# How does the Lévêque law for particle deposition on a wafer in shear flow follow from the transport equation?

**Question**

A dilute suspension of gold particles, 30 nm in diameter, flows along an amine-coated wafer. The wall shear rate is $G=$ 50 per second. I treat the coating as a perfect collector: each particle that reaches it stays there. I would like to derive the local deposition flux

$$J(x)=\frac{D\,c_0}{\Gamma(4/3)}\left(\frac{G}{9Dx}\right)^{1/3},$$

where $x$ is the distance from the upstream edge of the coating, $D$ the diffusion coefficient of the particles and $c_0$ their number concentration in the incoming liquid.

Three points need an explanation. Where do the 9 and the gamma function come from? Why is the mean flux over a length $L$ equal to $\tfrac32 J(L)$? And why does the flux vary as the particle radius to the power $-2/3$, when $D$ itself varies as the power $-1$? I would also like to see what the law gives for a coated strip 1 cm long.

---

**Answer**

The flux is set by a competition: the stream brings fresh suspension along the wafer, while diffusion carries particles across the stream to the wall. The derivation turns this competition into one ordinary differential equation.

## 1. Premises and conventions

Let $x$ run along the wafer in the flow direction, and let $y$ be the distance from the wafer into the liquid. The coating starts at $x=0$; the wall upstream of it collects nothing. All quantities are uniform in the third direction. The premises are:

1. **Flow.** The liquid moves parallel to the wafer with speed $u=Gy$. For steady, fully developed, pressure-driven laminar flow of a Newtonian liquid between fixed parallel plates a distance $H$ apart, the full profile is $u=Gy(1-y/H)$, so the linear form requires that the depleted layer be thin compared with $H$.
2. **Particles.** They are dilute, follow the liquid, and diffuse with a constant $D$. Settling, forces between particle and wall, and the change of particle mobility near the wall are left out. The radius $a$ is small compared with the depleted layer, so the collecting condition can be placed at $y=0$.
3. **Wall.** The coating is a perfect sink, $c=0$ at $y=0$ for $x>0$, and deposited particles do not block later ones.
4. **Supply.** The liquid arrives with uniform concentration, $c=c_0$ at $x=0$ for $y>0$, and $c\to c_0$ as $y\to\infty$.
5. **Steady state, thin layer.** The concentration does not depend on time, and diffusion along $x$ is neglected against diffusion along $y$.

The flux $J$ is counted positive towards the wafer, in particles per area and time.

## 2. The transport equation

The particle current density has the components

$$j_x=Gy\,c-D\frac{\partial c}{\partial x},\qquad j_y=-D\frac{\partial c}{\partial y}.$$

In the steady state particles are conserved, so $\partial j_x/\partial x+\partial j_y/\partial y=0$. The speed $Gy$ does not depend on $x$, which gives

$$Gy\,\frac{\partial c}{\partial x}=D\left(\frac{\partial^2c}{\partial x^2}+\frac{\partial^2c}{\partial y^2}\right).$$

Premise 5 removes the first term on the right:

$$Gy\,\frac{\partial c}{\partial x}=D\,\frac{\partial^2c}{\partial y^2}.\tag{1}$$

## 3. Reduction to one variable

Let the depleted layer have a thickness of order $\ell$ at distance $x$. The two sides of (1) are then of order $G\ell c_0/x$ and $Dc_0/\ell^2$. They balance if $\ell^3$ is proportional to $Dx/G$. This suggests the trial form

$$c=c_0f(\eta),\qquad \eta=\frac{y}{\ell(x)},\qquad \ell^3=K\frac{Dx}{G},$$

with a pure number $K$ that is still free.

Since $\ell\propto x^{1/3}$, we have $\partial\eta/\partial x=-\eta/(3x)$ at fixed $y$. The derivatives are therefore

$$\frac{\partial c}{\partial x}=-\frac{c_0\,\eta}{3x}f'(\eta),\qquad \frac{\partial^2c}{\partial y^2}=\frac{c_0}{\ell^2}f''(\eta).$$

Put these into (1), with $y=\ell\eta$:

$$-\frac{G\ell\,\eta^2}{3x}f'=\frac{D}{\ell^2}f''
\quad\Longrightarrow\quad
f''+\frac{G\ell^3}{3Dx}\,\eta^2f'=0
\quad\Longrightarrow\quad
f''+\frac K3\,\eta^2f'=0.$$

The variables $x$ and $y$ have dropped out except through $\eta$, so the trial form is consistent. The choice $K=9$ makes the coefficient equal to 3, which is the derivative factor of $\eta^3$. This is the origin of the 9:

$$\ell(x)=\left(\frac{9Dx}{G}\right)^{1/3},\qquad f''+3\eta^2f'=0.\tag{2}$$

The boundary conditions also reduce to conditions on $f$. The sink gives $f(0)=0$. Both the limit $y\to\infty$ at fixed $x$ and the limit $x\to0$ at fixed $y>0$ send $\eta$ to infinity, so both supply conditions become $f(\infty)=1$.

## 4. The concentration profile

Multiply (2) by $e^{\eta^3}$. The left side becomes a total derivative:

$$\frac{d}{d\eta}\left(e^{\eta^3}f'\right)=0\quad\Longrightarrow\quad f'=A\,e^{-\eta^3}.$$

Integrating from the wall, where $f=0$, gives $f=A\int_0^\eta e^{-s^3}ds$. The condition $f(\infty)=1$ fixes $A$. With the substitution $t=s^3$, $ds=\tfrac13t^{-2/3}dt$,

$$\int_0^\infty e^{-s^3}ds=\frac13\int_0^\infty t^{-2/3}e^{-t}dt=\frac13\Gamma\!\left(\frac13\right)=\Gamma\!\left(\frac43\right),$$

where the last step uses $\Gamma(z+1)=z\Gamma(z)$. Hence

$$c(x,y)=\frac{c_0}{\Gamma(4/3)}\int_0^{y/\ell(x)}e^{-s^3}ds.\tag{3}$$

**Uniqueness.** We admit only solutions that approach the inlet concentration in the sense that $\int_0^\infty y\,(c-c_0)^2dy\to0$ as $x\to0$. The profile (3) is one of them, since for it this integral is proportional to $\ell^2$. Let $w$ be the difference of two admitted solutions. It obeys (1), vanishes at the wall, and is taken to decay for large $y$ fast enough for the following integrals to exist and the boundary terms to vanish. Multiply (1) by $w$ and integrate by parts:

$$\frac{d}{dx}\int_0^\infty\frac{Gy}{2}w^2\,dy=D\int_0^\infty w\frac{\partial^2w}{\partial y^2}dy=-D\int_0^\infty\left(\frac{\partial w}{\partial y}\right)^2dy\le0.$$

The integral on the left is non-negative and cannot grow with $x$. It tends to zero at the inlet, because $w^2\le2(c_1-c_0)^2+2(c_2-c_0)^2$ for the difference $w=c_1-c_2$ of two admitted solutions. It is therefore zero for all $x>0$, and $w=0$.

## 5. The local flux

At the wall the liquid is at rest and has no normal velocity, so particles arrive by diffusion. With the sign convention above,

$$J(x)=D\left.\frac{\partial c}{\partial y}\right|_{y=0}=\frac{Dc_0}{\ell(x)}f'(0)=\frac{Dc_0}{\Gamma(4/3)\,\ell(x)}.$$

Inserting $\ell$ from (2) gives the Lévêque law:

$$\boxed{J(x)=\frac{Dc_0}{\Gamma(4/3)}\left(\frac{G}{9Dx}\right)^{1/3}}\tag{4}$$

The law can also be read as $J=Dc_0/\delta$ with $\delta=\Gamma(4/3)\,\ell$. This $\delta$ is the thickness of a stagnant film with a linear concentration profile that would carry the same flux. It grows as $x^{1/3}$, because the liquid near the wall loses more particles the longer it travels over the collector. The flux accordingly falls as $x^{-1/3}$.

## 6. The mean flux

Write $J(x)=J(L)\,(L/x)^{1/3}$ and average over the strip:

$$\bar J=\frac1L\int_0^LJ(x)\,dx=J(L)\,L^{-2/3}\int_0^Lx^{-1/3}dx=J(L)\,L^{-2/3}\cdot\frac32L^{2/3}=\frac32J(L).\tag{5}$$

The flux diverges at $x=0$, but the integral converges because the exponent $-1/3$ is greater than $-1$. The local flux equals the mean where $(L/x)^{1/3}=3/2$, that is, at $x=8L/27$.

**A check by counting particles.** The number deposited per unit width and time on $0<x<L$ must equal the number missing from the stream at $x=L$. With $\ell=\ell(L)$, the missing number is

$$\int_0^\infty Gy\,(c_0-c)\,dy=Gc_0\ell^2\int_0^\infty\eta\,(1-f)\,d\eta.$$

Integrate by parts. The boundary term $\tfrac12\eta^2(1-f)$ vanishes at both ends, because for $\eta\ge1$

$$\int_\eta^\infty e^{-s^3}ds\le\int_\eta^\infty s^2e^{-s^3}ds=\frac13e^{-\eta^3}.$$

What remains is

$$\frac{Gc_0\ell^2}{2}\int_0^\infty\eta^2f'\,d\eta=\frac{Gc_0\ell^2}{2\,\Gamma(4/3)}\int_0^\infty\eta^2e^{-\eta^3}d\eta=\frac{Gc_0\ell^2}{6\,\Gamma(4/3)}.$$

Replace $G$ by $9DL/\ell^3$ from (2). The result is

$$\frac{3}{2}\,L\,\frac{Dc_0}{\Gamma(4/3)\,\ell}=\frac32L\,J(L),$$

which agrees with (5). This count uses the concentration in the whole layer rather than the gradient at the wall, so it tests both the prefactor of (4) and the factor 3/2.

## 7. Dependence on particle radius

Equation (4) contains $D$ twice: once as the diffusion coefficient in front, and once inside the layer thickness. Collecting the powers gives

$$J\propto D\cdot D^{-1/3}=D^{2/3}.$$

A larger $D$ speeds up diffusion across the layer, but it also thickens the layer as $D^{1/3}$. The second effect removes one third of a power.

For a sphere of radius $a$ in a liquid of viscosity $\mu$ at temperature $T$, with no slip at its surface, the Stokes–Einstein relation is

$$D=\frac{k_BT}{6\pi\mu a}.\tag{6}$$

Substitution into (4) gives

$$J(x)=\frac{c_0}{\Gamma(4/3)}\left(\frac{G}{9x}\right)^{1/3}\left(\frac{k_BT}{6\pi\mu}\right)^{2/3}a^{-2/3}.$$

Thus $J\propto a^{-2/3}$ at fixed $c_0$, $G$, $x$, $T$ and $\mu$. Doubling the radius multiplies the flux by $2^{-2/3}$.

The condition of fixed *number* concentration matters. If the mass of particles per volume of liquid is held fixed instead, spheres of one density have $c_0\propto a^{-3}$, and the number flux varies as $a^{-11/3}$. The mass flux then still varies as $a^{-2/3}$, since each particle carries a mass proportional to $a^3$.

## 8. What the neglected axial diffusion would carry

The solution itself provides a consistency check on premise 5. From (3), the diffusive current along $x$, integrated over the layer, is

$$-D\int_0^\infty\frac{\partial c}{\partial x}dy=\frac{Dc_0\ell}{3x}\int_0^\infty\eta f'\,d\eta=\frac{Dc_0\ell}{3x}\,\frac{\Gamma(2/3)}{3\,\Gamma(4/3)}.$$

The last integral follows from $t=\eta^3$, as in section 4. Divide this current by the total deposition up to $x$, which is $\tfrac32xJ(x)=\tfrac32xDc_0/[\Gamma(4/3)\ell]$:

$$\varepsilon(x)=\frac{2\,\Gamma(2/3)}{27}\left(\frac{\ell(x)}{x}\right)^2.\tag{7}$$

Because $\ell/x\propto x^{-2/3}$, the ratio $\varepsilon$ falls as $x^{-4/3}$. The layer is as thick as it is long at

$$x_*=3\sqrt{D/G},$$

which follows from setting $\ell=x$ in (2). The thin-layer premise therefore requires $x\gg x_*$. By (5), the deposition on $0<x<x_*$ is a fraction $(x_*/L)^{2/3}$ of the total predicted for the strip, so the leading edge has little weight in the mean when $L\gg x_*$.

## 9. Numbers for the gold suspension

Take particles of diameter 30 nm, so that $a=$ 15 nm, and identify this with the radius in (6). The conditions are $T=$ 298 K, $G=$ 50 per second, $L=$ 1 cm, a plate spacing $H=$ 1 mm and an incoming concentration $c_0=$ 10¹⁰ particles per cm³. The viscosity of the liquid is an assumed model parameter, $\mu=$ 0.001 Pa s. The results below thus belong to this model suspension with a perfectly collecting coating.

**Diffusion and layer thickness.** Equation (6) gives $D=$ 14.6 µm²/s. At the downstream end of the strip, (2) gives $\ell(L)=$ 29.7 µm, and the equivalent film thickness is $\delta(L)=$ 26.5 µm.

**Flux.** The law (4) and the mean (5) then give:

| Quantity | Value | Unit |
|---|---|---|
| Local flux $J(L)$ | 5.49 × 10⁵ | particles per cm² and second |
| Mean flux $\bar J$ | 8.23 × 10⁵ | particles per cm² and second |
| Mean deposit in 600 s of steady flow | 4.94 | particles per µm² |

**Consistency with the premises.** The following ratios use the same inputs:

- The particle radius is 0.0505 % of $\ell(L)$, which supports placing the sink at $y=0$.
- The layer thickness $\ell(L)$ is 2.97 % of the plate spacing. This is also the relative departure of the full velocity profile from $Gy$ at $y=\ell(L)$.
- The axial ratio (7) at $x=L$ is 8.85 × 10⁻⁷. The edge length is $x_*=$ 1.62 µm, and the strip upstream of it contributes 0.297 % of the predicted total deposit.
- After 600 s of steady deposition, the projected discs of area $\pi a^2$ cover on average 0.349 % of the strip. At $x=x_*$, where the local flux is higher, they cover 4.27 %.

For this model suspension, the mean deposition flux on the coated strip is therefore 8.23 × 10⁵ particles per cm² and second, which is $\tfrac32$ of the local flux at its downstream end.

The distance $x$ from the upstream edge of the coating is varied in the plot of the local flux (4), with the particle diameter fixed at 30 nm, $G=$ 50 per second, $T=$ 298 K, $\mu=$ 0.001 Pa s and $c_0=$ 10¹⁰ particles per cm³. The flux falls steeply near the edge and only slowly further downstream. It crosses the mean for the strip of length $L=$ 1 cm at $x=8L/27=$ 0.296 cm, so more than two thirds of the strip receives less than the mean flux.

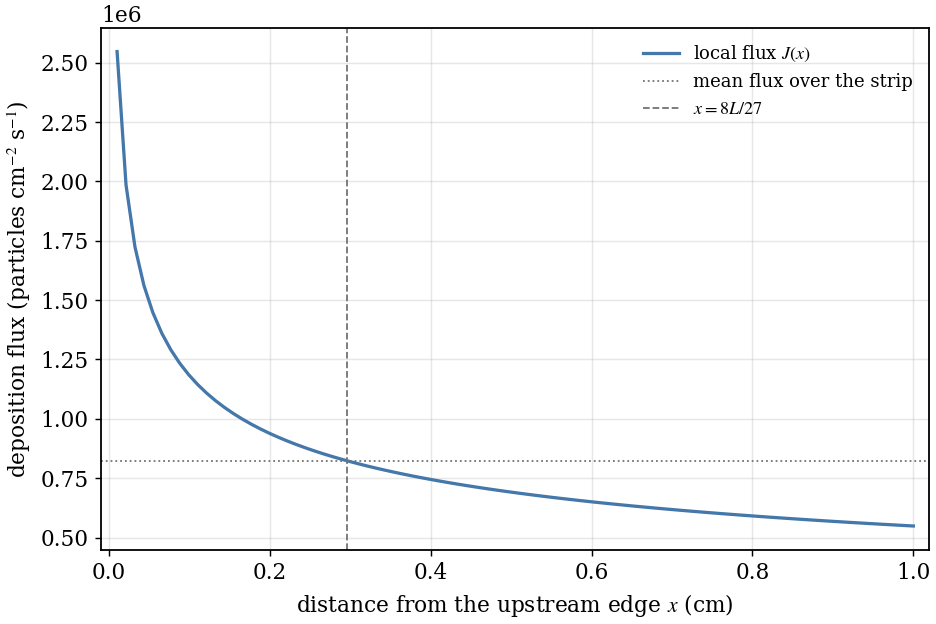

